\section*{The equivalent time at peak in a square flash}

\paragraph{Conventions.} Temperatures in formulas are absolute. A flash starts at $t=0$ and ends at $t=t_p$. The surface starts at $T_0$ and peaks at $T_p$, and $\Delta T=T_p-T_0$ is the temperature jump. Further,
\begin{equation}
s=\frac{t}{t_p},\qquad \theta=\frac{T-T_0}{\Delta T},\qquad v=1-\theta,\qquad \delta=\frac{\Delta T}{T_p},\qquad a=\frac{E\,\Delta T}{k_BT_p^2}.
\label{conv}
\end{equation}
The variable $v$ measures how far the temperature lies below the peak, in units of the jump. Since $T_0>0$, $0<\delta<1$. Expansions are for $a\to\infty$ at fixed $\delta$.

\subsection*{Problem 1: where the square roots come from}

A half-space $x>0$ has constant thermal conductivity $\kappa$ and constant heat capacity per volume $C$. It starts at the uniform temperature $T_0$. Its surface absorbs a constant heat flux $F$ for $0<t<t_p$ and exchanges no heat afterwards. Find the surface temperature.

\paragraph{Solution.} Let $\chi=\kappa/C$. A unit of energy per area, released at the surface at time zero, produces the temperature rise
\begin{equation}
g(x,t)=\frac{1}{C\sqrt{\pi\chi t}}\,\exp\!\left(-\frac{x^2}{4\chi t}\right).
\label{green}
\end{equation}
Three properties establish this. The function satisfies $\partial_t g=\chi\,\partial_x^2 g$. Its slope at $x=0$ vanishes for $t>0$, so no heat crosses the surface after the release. The stored energy $C\int_0^\infty g\,dx$ equals 1 at every $t>0$, and it contracts to the surface as $t\to0$.

The heat equation is linear, so the flash is a sum of such releases. Because $C\sqrt{\chi}=\sqrt{\kappa C}$, the surface temperature is
\begin{equation}
T(t)-T_0=\int_0^{\min(t,t_p)}\frac{F\,dt'}{\sqrt{\pi\kappa C\,(t-t')}} .
\label{super}
\end{equation}
The antiderivative of $(t-t')^{-1/2}$ with respect to $t'$ is $-2\sqrt{t-t'}$. During the flash the upper limit is $t$, and the integral contributes $2\sqrt t$. After the flash the upper limit is $t_p$, and it contributes $2(\sqrt t-\sqrt{t-t_p})$. The first expression rises. The second falls, since its derivative is $1/\sqrt t-1/\sqrt{t-t_p}<0$. The peak is therefore at $t=t_p$, with
\begin{equation}
\Delta T=2F\sqrt{\frac{t_p}{\pi\kappa C}} .
\label{jump}
\end{equation}
Division by this jump gives
\begin{equation}
\theta(s)=
\begin{cases}
\sqrt{s}, & 0\le s\le 1,\\
\sqrt{s}-\sqrt{s-1}, & s\ge 1 .
\end{cases}
\label{theta}
\end{equation}
The flux and the thermal constants enter through $\Delta T$ and leave no trace in the shape.

\paragraph{Comment on the two sides of the peak.} Just before the peak, $\theta$ has the finite slope $1/2$ in $s$. Just after it, the term $-\sqrt{s-1}$ makes the downward slope infinite. The peak is a corner, so a parabola cannot be fitted to it, and the usual Gaussian estimate of a peaked integral does not apply.

\subsection*{Problem 2: what is being equated}

A process has the rate $k(T)=k_0\exp(-E/k_BT)$ with constant $k_0$ and $E>0$. Define its equivalent time at peak, and write the integrand in terms of $v$.

\paragraph{Solution.} The equivalent time is the duration at constant $T_p$ which gives the same integrated rate as the flash. Over a window from $t=0$ to $t=t_1>t_p$ this means
\begin{equation}
t_{\rm eq}=\int_0^{t_1}\frac{k(T(t))}{k(T_p)}\,dt .
\label{teq}
\end{equation}
With $T=T_p(1-\delta v)$ the exponent becomes
\begin{equation}
-\frac{E}{k_B}\left(\frac1T-\frac1{T_p}\right)
=-\frac{E}{k_BT_p}\,\frac{\delta v}{1-\delta v}
=-\frac{a\,v}{1-\delta v}.
\label{exponent}
\end{equation}
The linearised exponent is the first term of its expansion in $v$, namely $-av$. The rate thus falls by a factor $e$ when the temperature drops by about
\begin{equation}
\frac{\Delta T}{a}=\frac{k_BT_p^2}{E}.
\label{width}
\end{equation}
This is the temperature width of the process. The condition $k_BT_p^2/E\ll\Delta T$ says $a\gg1$.

\paragraph{Comment on the window.} The end time $t_1$ cannot be sent to infinity. As $t$ grows, $T$ tends to $T_0$ and the rate tends to $k(T_0)>0$, so the integral grows without bound. In what follows $s_1=t_1/t_p>1$ is fixed. At its end the surface has cooled to $v_1=1-\sqrt{s_1}+\sqrt{s_1-1}$, with $0<v_1<1$.

\subsection*{Problem 3: time spent near the peak}

Find the time which the surface spends within $v$ of the peak, separately for heating and cooling, for $0\le v\le v_1$. Expand the sum for small $v$.

\paragraph{Solution.} On heating, $s=\theta^2=(1-v)^2$. The time from this level to the peak, in units of $t_p$, is
\begin{equation}
m_h(v)=1-(1-v)^2=2v-v^2 .
\label{mh}
\end{equation}
On cooling, put $u=s-1$, so that $\theta=\sqrt{1+u}-\sqrt u$. Multiplication by $\sqrt{1+u}+\sqrt u$ gives 1, hence $1/\theta=\sqrt{1+u}+\sqrt u$. Subtracting the two relations yields $2\sqrt u=1/\theta-\theta$, and
\begin{equation}
m_c(v)=u=\frac14\left(\frac1{1-v}-(1-v)\right)^2
=\frac{v^2(2-v)^2}{4(1-v)^2}
=v^2+v^3+O(v^4).
\label{mc}
\end{equation}
The sum is
\begin{equation}
m_h(v)+m_c(v)=2v+v^3+O(v^4).
\label{msum}
\end{equation}
The quadratic terms cancel. In heating the term $-v^2$ appears because the square root is steeper at earlier times, so the surface passes the lower levels faster than its tangent at the peak would. In cooling the term $+v^2$ is the inverse of the initial drop $v\approx\sqrt u$.

Differentiation gives the time per unit of $v$:
\begin{equation}
w_h=2(1-v),\qquad
w_c=\frac12\left[(1-v)^{-3}-(1-v)\right]=2v+3v^2+O(v^3).
\label{weights}
\end{equation}
Their sum $w=w_h+w_c$ starts as $2+3v^2$ and has zero slope at the peak.

\subsection*{Problem 4: the cancellation in the integral}

Use the linearised exponent to find the heating and cooling contributions to $t_{\rm eq}/t_p$ through order $a^{-3}$.

\paragraph{Solution.} Time is replaced by $v$ as integration variable. Heating runs over all levels from $v=1$ to $v=0$, which gives
\begin{equation}
I_h=\int_0^1 2(1-v)e^{-av}\,dv=\frac2a-\frac2{a^2}+\frac{2e^{-a}}{a^2}.
\label{Ih}
\end{equation}
Cooling runs from $v=0$ to $v_1$:
\begin{equation}
I_c=\int_0^{v_1}w_c(v)\,e^{-av}\,dv .
\label{Ic}
\end{equation}
On this closed interval $w_c$ is smooth, because $v_1<1$. The remainder after $2v+3v^2$ is therefore bounded by a constant times $v^3$, and its integral is $O(a^{-4})$. For the two retained terms the upper limit may be moved to infinity, at the cost of terms that carry a factor $e^{-av_1}$ and are smaller than every power of $1/a$. With $\int_0^\infty v^n e^{-av}dv=n!/a^{n+1}$,
\begin{equation}
I_c=\frac2{a^2}+\frac6{a^3}+O(a^{-4}).
\label{Icseries}
\end{equation}
The sum is
\begin{equation}
\frac{t_{\rm eq}}{t_p}\bigg|_{\rm lin}=\frac2a+\frac6{a^3}+O(a^{-4}).
\label{lin}
\end{equation}
The terms $-2/a^2$ and $+2/a^2$ have cancelled. To leading order,
\begin{equation}
t_{\rm eq}\simeq\frac{2\,t_p\,k_BT_p^2}{E\,\Delta T}.
\label{main}
\end{equation}

\paragraph{Comment on the factor 2.} It is the inverse of the heating slope $1/2$ at the peak. The infinite cooling slope leaves cooling without a term of order $1/a$. A factor 4, obtained by mirroring the heating leg, would count a cooling contribution which the corner removes.

\paragraph{Comment on half a correction.} Suppose the heating leg is integrated in full and the cooling leg is dropped. The result is then $2/a-2/a^2$ up to an exponentially small term, which is low by the relative amount $1/a$ at first order. The tangent to the heating leg alone gives $2/a$ and agrees with the sum of both legs through order $a^{-2}$. The fuller treatment of one leg is the poorer estimate at this order, because it keeps one half of a cancelling pair.

\subsection*{Problem 5: what the full Arrhenius exponent adds}

Replace $-av$ by the exponent in (\ref{exponent}) and find $t_{\rm eq}$ with its first two relative corrections.

\paragraph{Solution.} Choose a variable in which the exponent is linear:
\begin{equation}
y=\frac{v}{1-\delta v},\qquad v=\frac{y}{1+\delta y},\qquad dv=\frac{dy}{(1+\delta y)^2}.
\label{yvar}
\end{equation}
For $v\le v_1$ both legs contribute, and the integral has the form
\begin{equation}
\int_0^{y_1}e^{-ay}\,\frac{w(v(y))}{(1+\delta y)^2}\,dy,\qquad y_1=\frac{v_1}{1-\delta v_1}.
\label{yint}
\end{equation}
For $v_1<v\le1$ the heating leg alone remains. There $y\ge v>v_1$, so this part is at most $2e^{-av_1}$ and does not enter the power series.

The factor beside $e^{-ay}$ needs two expansions. From $w=2+3v^2+O(v^3)$ and $v=y+O(y^2)$ one has $w=2+3y^2+O(y^3)$. The Jacobian is $1-2\delta y+3\delta^2y^2+O(y^3)$. Their product is
\begin{equation}
2-4\delta y+(3+6\delta^2)y^2+O(y^3).
\label{prod}
\end{equation}
Term-by-term integration, justified as in Problem 4, gives
\begin{equation}
\frac{t_{\rm eq}}{t_p}=\frac2a-\frac{4\delta}{a^2}+\frac{6+12\delta^2}{a^3}+O(a^{-4}).
\label{fullseries}
\end{equation}
Since $\delta/a=k_BT_p/E$, this is
\begin{equation}
t_{\rm eq}=\frac{2t_pk_BT_p^2}{E\,\Delta T}
\left[1-\frac{2k_BT_p}{E}+\frac3{a^2}+6\left(\frac{k_BT_p}{E}\right)^2+O(a^{-3})\right].
\label{fullresult}
\end{equation}

\paragraph{Comment on the surviving term.} The cancellation of Problem 4 belongs to the shape of the temperature pulse. The term $-2k_BT_p/E$ belongs to the rate law. It is negative because $v/(1-\delta v)>v$ for $v>0$: the Arrhenius rate falls faster below the peak than its linearised form. It does not contain $\Delta T$ or $t_p$.

\paragraph{Comment on the condition.} No separate condition on $k_BT_p/E$ is needed. It equals $\delta/a$, and $\delta<1$, so it is smaller than $1/a$. The single condition $k_BT_p^2/E\ll\Delta T$ makes every correction in the bracket small, for the fixed window assumed here.

\subsection*{Problem 6: from equivalent time to dopant spreading}

A buried dopant profile $n(x,t)$ diffuses in one dimension. Its diffusivity $D$ depends on temperature but not on concentration or depth. The profile and its slope vanish at the surface and far below it. Relate its variance to $t_{\rm eq}$.

\paragraph{Solution.} Let $N=\int n\,dx$ and let $\bar x$ be the mean depth. The diffusion equation is $\partial_tn=D(T(t))\,\partial_x^2n$. Integration by parts, with vanishing boundary terms, shows that $N$ and $\bar x$ are constant. Two integrations by parts give
\begin{equation}
\frac{d\sigma^2}{dt}=\frac{D}{N}\int(x-\bar x)^2\,\partial_x^2n\,dx=2D .
\label{variance}
\end{equation}
If $D$ follows the Arrhenius law, integration over the window and the definition (\ref{teq}) yield
\begin{equation}
\Delta\sigma^2=2\int_0^{t_1}D(T(t))\,dt=2D(T_p)\,t_{\rm eq}.
\label{sigma}
\end{equation}
The initial shape of the profile does not matter under these premises. The depth-independent $D$ means that the whole doped layer is assigned the surface temperature.

\subsection*{Problem 7: phosphorus in germanium, peak at 800\,$^\circ$C}

Treat phosphorus diffusion in germanium as a model process with one assumed activation energy $E=$ 2.8 eV. A square flash of 3 ms takes the surface from 400\,$^\circ$C to a peak of 800\,$^\circ$C. The surface follows (\ref{theta}), and the window ends at $t_1=$ 20 $t_p$. The diffusivity at the peak is assumed to be 40 nm$^2$/s. Find the equivalent time, test it against the full integral, and find the added variance.

\paragraph{Solution.} \emph{Width of the process.} The peak is at $T_p=$ 1073.15 K, and the jump is $\Delta T=$ 400 K. The temperature width is
\[
\frac{k_BT_p^2}{E}=\text{35.4 K},\qquad a=\text{11.3} .
\]
The width is less than a tenth of the jump.

\emph{Leading result.} Equation (\ref{main}) gives $t_{\rm eq}/t_p=$ 0.177, hence $t_{\rm eq}=$ 0.532 ms.

\emph{Corrections.} The terms in the bracket of (\ref{fullresult}) are as follows.
\begin{center}
\begin{tabular}{lr}
term & value\\ \hline
$-2k_BT_p/E$ & −0.0661\\
$3/a^2$ & 0.0236\\
$6(k_BT_p/E)^2$ & 0.00654
\end{tabular}
\end{center}
With them, $t_{\rm eq}/t_p=$ 0.1708.

\emph{Full integral.} Numerical integration of (\ref{teq}), with the Arrhenius exponent and both legs of (\ref{theta}), gives 0.1534 from heating and 0.01793 from cooling. The sum is 0.1714, so $t_{\rm eq}=$ 0.514 ms. The leading result lies above this by 3.4 percent. The corrected result differs from it by 0.31 percent.

Heating alone falls short of the leading result over the whole plotted range of activation energies, and cooling makes up most of the shortfall. The curves show the numerical integral of (\ref{teq}), with and without the cooling leg, divided by the leading result (\ref{main}). The surface temperature still rises from 400\,$^\circ$C to 800\,$^\circ$C, and the window still ends at 20 $t_p$.

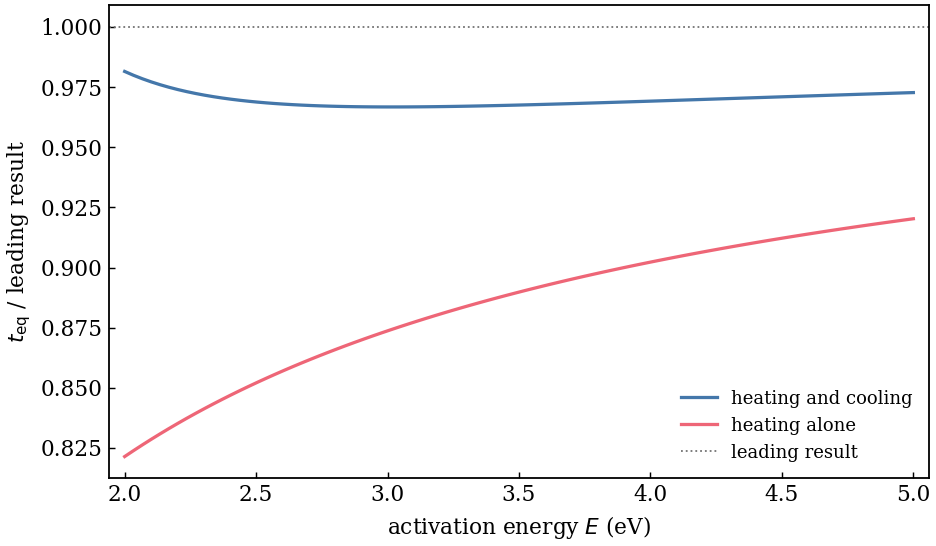

\emph{Added variance.} Equation (\ref{sigma}) with the full integral gives $\Delta\sigma^2=$ 0.0411 nm$^2$. Taking the whole flash length at the peak temperature would give 0.240 nm$^2$, which is larger by the factor 5.84.

\emph{Weight of the preheat.} At $T_0$ we have $v=1$, and (\ref{exponent}) gives the relative rate
\begin{equation}
\frac{k(T_0)}{k(T_p)}=\exp\!\left(-\frac{a}{1-\delta}\right).
\label{base}
\end{equation}
A hold at $T_0$ that matches the integrated rate of the flash must last $t_{\rm eq}\exp[a/(1-\delta)]$, which is 9.30 hours in this model.

\emph{Scaling.} At fixed $T_p$ and $E$, the leading equivalent time is proportional to $t_p/\Delta T$. At fixed $t_p$, a higher starting temperature with the same peak reduces $\Delta T$ and lengthens the equivalent time, because the surface approaches the peak more slowly. By (\ref{jump}), a longer flash with the same jump needs a flux proportional to $t_p^{-1/2}$, and its equivalent time grows in proportion to $t_p$.